# Steady transferred-electron domains: the equal-areas rule

**Conventions.** Electrons drift towards $+x$. The symbol $E>0$ denotes the magnitude of the electric field, which itself points towards $-x$. $J>0$ is the magnitude of the total current density, $q>0$ the elementary charge, $\varepsilon$ the static permittivity and $n$ the electron density. All quantities depend on $x$ and time $t$ alone. The ionised donors have the uniform density $n_0$. The drift velocity $v(E)$ is a smooth function of the local, instantaneous field, and the diffusion coefficient $D>0$ does not depend on the field. Trapping and generation are absent.

A *steady domain* is a single field hump that moves with constant velocity $u$ and unchanged shape. With $y=x-ut$, the field rises strictly from $E_R$ at $y\to-\infty$ to a peak $E_d$ and then falls strictly back to $E_R$ at $y\to+\infty$. Far from the hump $n\to n_0$ and all gradients vanish. The outside drift velocity is $v_R=v(E_R)$.

## Problem 1. Equations in the moving frame

Derive two first-order equations for $E(y)$ and $n(y)$.

**Solution.** Since the electric field is $-E$, Gauss's law reads

$$\frac{\partial E}{\partial x}=\frac{q}{\varepsilon}(n-n_0).$$

The total current density contains drift, diffusion and displacement parts:

$$J=qnv(E)-qD\frac{\partial n}{\partial x}+\varepsilon\frac{\partial E}{\partial t}.$$

Charge conservation makes $J$ independent of $x$. Outside the domain $J=qn_0v_R$, so this is its value everywhere.

For a fixed shape, $\partial/\partial x=d/dy$ and $\partial/\partial t=-u\,d/dy$. The displacement term becomes $-\varepsilon uE'=-qu(n-n_0)$, where a prime on $E$ or $n$ means $d/dy$. Hence

$$E'=\frac{q}{\varepsilon}(n-n_0),\qquad Dn'=n\,[v(E)-u]-n_0(v_R-u).$$

The rising, trailing flank therefore has $n>n_0$ (accumulation), and the falling, leading flank has $n<n_0$ (depletion). At the peak $E'=0$, so $n=n_0$ there.

## Problem 2. Eliminating the position

Integrate the two equations once, from the outside region to a point on either flank. Take $n>0$.

**Solution.** Multiply the second equation by $(n-n_0)/n$. On its right side, replace $n-n_0$ by $\varepsilon E'/q$:

$$D\left(1-\frac{n_0}{n}\right)n'=\frac{\varepsilon}{q}\left[v(E)-u-\frac{n_0}{n}(v_R-u)\right]E'.$$

Let $\nu=n/n_0$. The left side integrates through

$$\int_1^\nu\left(1-\frac1s\right)ds=\nu-1-\ln\nu .$$

Each flank starts outside with $\nu=1$ and $E=E_R$. On each flank $E$ is strictly monotonic and can serve as the integration variable. Thus

$$\nu-1-\ln\nu=\frac{\varepsilon}{qn_0D}\int_{E_R}^{E}\left[v(\mathcal E)-u-\frac{v_R-u}{\nu(\mathcal E)}\right]d\mathcal E .$$

The function $\nu(\mathcal E)$ belongs to the flank under consideration: $\nu_a>1$ for accumulation and $0<\nu_b<1$ for depletion.

## Problem 3. The speed of the domain

Show that $u=v_R$.

**Solution.** At the peak $\nu=1$ on both flanks, so the left side of the first integral vanishes there. The two flanks give

$$\int_{E_R}^{E_d}(v-u)\,dE=(v_R-u)\int_{E_R}^{E_d}\frac{dE}{\nu_a},$$

$$\int_{E_R}^{E_d}(v-u)\,dE=(v_R-u)\int_{E_R}^{E_d}\frac{dE}{\nu_b}.$$

Subtract the first from the second:

$$(v_R-u)\int_{E_R}^{E_d}\left(\frac1{\nu_b}-\frac1{\nu_a}\right)dE=0.$$

Between the end points $1/\nu_b>1>1/\nu_a$, so the integral is positive. Its prefactor must vanish:

$$u=v_R .$$

The domain moves at the drift velocity of the electrons outside it.

## Problem 4. The equal-areas rule

Find the condition for $E_d$. State its geometrical meaning and the field at which the space charge is greatest.

**Solution.** With $u=v_R$ the term containing $1/\nu$ disappears. Define

$$A(E)=\int_{E_R}^{E}[v(\mathcal E)-v_R]\,d\mathcal E .$$

The first integral becomes

$$\nu-1-\ln\nu=\frac{\varepsilon}{qn_0D}\,A(E).$$

At the peak $\nu=1$, and therefore

$$\boxed{\int_{E_R}^{E_d}[v(E)-v_R]\,dE=0.}$$

In a plot of $v$ against $E$, the area enclosed above the horizontal line $v=v_R$ equals the area enclosed below it, between $E_R$ and $E_d$.

The function $\nu-1-\ln\nu$ has derivative $1-1/\nu$. It is zero at $\nu=1$ and positive for every other $\nu>0$. Two consequences follow:

- $A(E)>0$ for $E_R<E<E_d$, so $E_d$ is the first zero of $A$ above $E_R$.
- Each value $A>0$ gives one density above $n_0$ and one below it. These belong to the two flanks.

Suppose that $v(E)$ crosses $v_R$ once between $E_R$ and $E_d$, from above to below, at $E_m$. Then $A$ has its maximum at $E_m$. Both the greatest density $n_{\max}$ and the least density $n_{\min}$ occur at this field, on opposite flanks.

For a given $v(E)$ and $E_R$, the rule fixes $E_d$ without $D$, $n_0$ or $\varepsilon$. These three quantities enter the density profile.

## Problem 5. Tails and excess voltage

(a) Find the decay length of the field far from the peak when $v'(E_R)>0$. Here $v'$ means $dv/dE$.

(b) Find a lower bound on the excess voltage $V_{ex}=\int_{-\infty}^{\infty}(E-E_R)\,dy$.

**Solution.** (a) Let $\delta=E-E_R$. To leading order in $\delta$,

$$A\simeq\tfrac12v'(E_R)\delta^2,\qquad \nu-1-\ln\nu\simeq\tfrac12(\nu-1)^2.$$

Therefore $\nu-1\simeq\pm\delta\sqrt{\varepsilon v'(E_R)/(qn_0D)}$. Insertion into $E'=qn_0(\nu-1)/\varepsilon$ gives

$$\delta'\simeq\pm\frac{\delta}{\ell},\qquad \ell=\sqrt{\frac{\varepsilon D}{qn_0v'(E_R)}} .$$

Both tails are exponential with the same length $\ell$.

(b) On either flank $dy=dE/E'$, and $|E'|=q|n-n_0|/\varepsilon$. The contribution of one flank is

$$\frac{\varepsilon}{q}\int_{E_R}^{E_d}\frac{E-E_R}{|n-n_0|}\,dE .$$

Replace $|n-n_0|$ by its maximum on each flank. This lowers the integral, and the sum of the two flanks gives

$$V_{ex}>V_{low}=\frac{\varepsilon(E_d-E_R)^2}{2q}\left(\frac1{n_0-n_{\min}}+\frac1{n_{\max}-n_0}\right).$$

## Problem 6. A velocity curve with negative differential mobility

Assume the model curve

$$v(E)=\frac{\mu_0E+v_s(E/E_c)^2}{1+(E/E_c)^2},$$

with positive $\mu_0$, $v_s$ and $E_c$. Find its peak, the range of $E_R$ that admits a solution of the equal-areas rule, and the area function.

**Solution.** Let $z=E/E_c$, $r=v_s/(\mu_0E_c)$ and $w=v/(\mu_0E_c)$. Then

$$w(z)=\frac{z+rz^2}{1+z^2},\qquad \frac{dw}{dz}=\frac{1+2rz-z^2}{(1+z^2)^2}.$$

The curve rises up to $z_p$ and falls beyond it, where

$$z_p=r+\sqrt{1+r^2},\qquad w(z_p)=\frac{z_p}{2}.$$

The peak velocity is thus $v_p=\mu_0E_p/2$ with $E_p=z_pE_c$.

Write $z_R=E_R/E_c$ and $w_R=w(z_R)$. Direct factorisation gives

$$w(z)-w_R=\frac{(z-z_R)\,[\,1+rz_R-(z_R-r)z\,]}{(1+z^2)(1+z_R^2)} .$$

There are three cases:

- If $z_R\le r$, the bracket is positive for all $z>0$. The area then grows from zero and has no second zero.
- If $z_R\ge z_p$, then $w<w_R$ immediately above $z_R$ and beyond. The area is negative, which Problem 4 excludes.
- If $r<z_R<z_p$, the velocity crosses $w_R$ once above $z_R$, at
$$z_m=\frac{1+rz_R}{z_R-r}.$$

In the third case the area rises up to $z_m$ and falls beyond it. For large $z$ the difference $w-w_R$ tends to the negative constant $-(z_R-r)/(1+z_R^2)$, so the area tends to $-\infty$. It therefore has one zero $z_d=E_d/E_c$ above $z_R$.

Integration of $w-w_R$ gives the scaled area $a=A/(\mu_0E_c^2)$:

$$a(z)=\frac12\ln\frac{1+z^2}{1+z_R^2}+r\left[z-z_R-\arctan z+\arctan z_R\right]-w_R(z-z_R).$$

The peak field follows from $a(z_d)=0$ with $z_d>z_m$.

## Problem 7. Changing the outside field or the velocity scale

(a) How does $E_d$ respond to a small change of $E_R$?

(b) What changes if $v(E)$ is multiplied by a constant $\lambda>0$ at every field, with $E_R$, $D$, $n_0$ and $\varepsilon$ fixed?

**Solution.** (a) Differentiate the equal-areas rule with respect to $E_R$. The lower limit contributes nothing, because the integrand vanishes there. The upper limit and the change of $v_R$ give

$$[v(E_d)-v_R]\frac{dE_d}{dE_R}-v'(E_R)(E_d-E_R)=0,$$

$$\frac{dE_d}{dE_R}=-\frac{v'(E_R)(E_d-E_R)}{v_R-v(E_d)} .$$

For the curve of Problem 6, $v'(E_R)>0$ and $v(E_d)<v_R$. The peak field falls as the outside field rises.

(b) Both $v$ and $v_R$ acquire the factor $\lambda$, which cancels from the equal-areas rule. Hence $E_d$ stays the same and the domain speed is multiplied by $\lambda$. The function $A$ is also multiplied by $\lambda$. A higher velocity scale therefore raises $n_{\max}$ and lowers $n_{\min}$.

## Problem 8. A domain in n-type InP

Uniformly doped n-InP has $n_0$ = 10¹⁶ cm⁻³. Its static relative permittivity is 12.34 (300 K, compiled value, Rakita 2019). The outside field is $E_R$ = 5 kV/cm.

For the curve of Problem 6, assume $\mu_0$ = 4000 cm²/(V s), $E_c$ = 10 kV/cm and $v_s$ = 8 × 10⁶ cm/s. Assume also $D$ = 100 cm²/s.

Find the speed, peak field and space charge of the domain, and apply the voltage bound. Compare the densities with those of a slower curve, whose velocities are multiplied by an assumed factor $\lambda$ = 0.8.

**Solution.**

*Step 1: admissible outside field.* The ratio $r$ is 0.200, and the curve peaks at $E_p$ = 12.2 kV/cm with $v_p$ = 2.44 × 10⁷ cm/s. The given $z_R$ = 0.500 lies between $r$ and $z_p$ = 1.22, so the equal-areas rule has a solution.

*Step 2: speed and current.* The outside drift velocity, and hence the domain speed, is $u=v_R$ = 1.76 × 10⁷ cm/s. The current density is $J=qn_0v_R$ = 2.82 × 10⁴ A/cm².

*Step 3: peak field.* The velocity falls back to $v_R$ at $E_m$ = 36.7 kV/cm. The zero of $a(z)$ above $z_m$ is $z_d$ = 7.82, which gives

$E_d$ = **78.2 kV/cm**.

As a check, the scaled area above the line $v=v_R$ is 0.295, and the scaled area below it is 0.295.

The velocity curve encloses a taller, narrower area above the line $v=v_R$ and a shallower, wider one below it, and the two balance at $E_d$. The plot shows the assumed $v(E)$ for $\mu_0$ = 4000 cm²/(V s), $E_c$ = 10 kV/cm and $v_s$ = 8 × 10⁶ cm/s. The horizontal line marks $v_R$ for the outside field $E_R$ = 5 kV/cm, and the vertical lines mark $E_R$ and $E_d$.

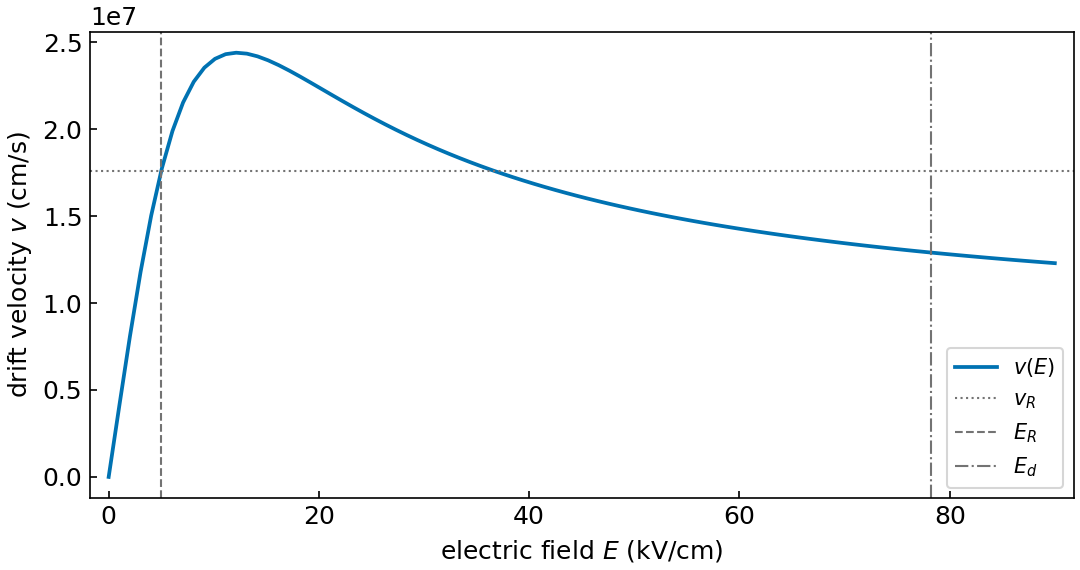

*Step 4: space charge.* At $E_m$ the right side of the density relation is

$$g=\frac{\varepsilon\mu_0E_c^2}{qn_0D}\,a(z_m),$$

with the value 0.806. The two roots of $\nu-1-\ln\nu=g$ give $n_{\max}$ = 2.85 × 10¹⁶ cm⁻³ on the trailing flank and $n_{\min}$ = 2.01 × 10¹⁵ cm⁻³ on the leading flank.

*Step 5: tails and voltage.* The decay length is $\ell$ = 53.0 nm. The excess voltage exceeds $V_{low}$ = 3.27 V.

*Step 6: effect of the velocity scale.* The slower curve has the same $E_d$. Its value of $g$ is multiplied by $\lambda$, and the two roots are found again.

| Quantity | InP model curve | Slower curve |
|---|---:|---:|
| Peak drift velocity (cm/s) | 2.44 × 10⁷ | 1.95 × 10⁷ |
| Domain speed (cm/s) | 1.76 × 10⁷ | 1.41 × 10⁷ |
| Peak field (kV/cm) | 78.2 | 78.2 |
| $n_{\max}/n_0$ | 2.85 | 2.60 |
| $n_{\min}/n_0$ | 0.201 | 0.247 |

At equal outside field, the higher velocity scale gives a faster domain with stronger accumulation and depletion, while its peak field is unchanged. These domain values belong to the assumed velocity curve and diffusion coefficient.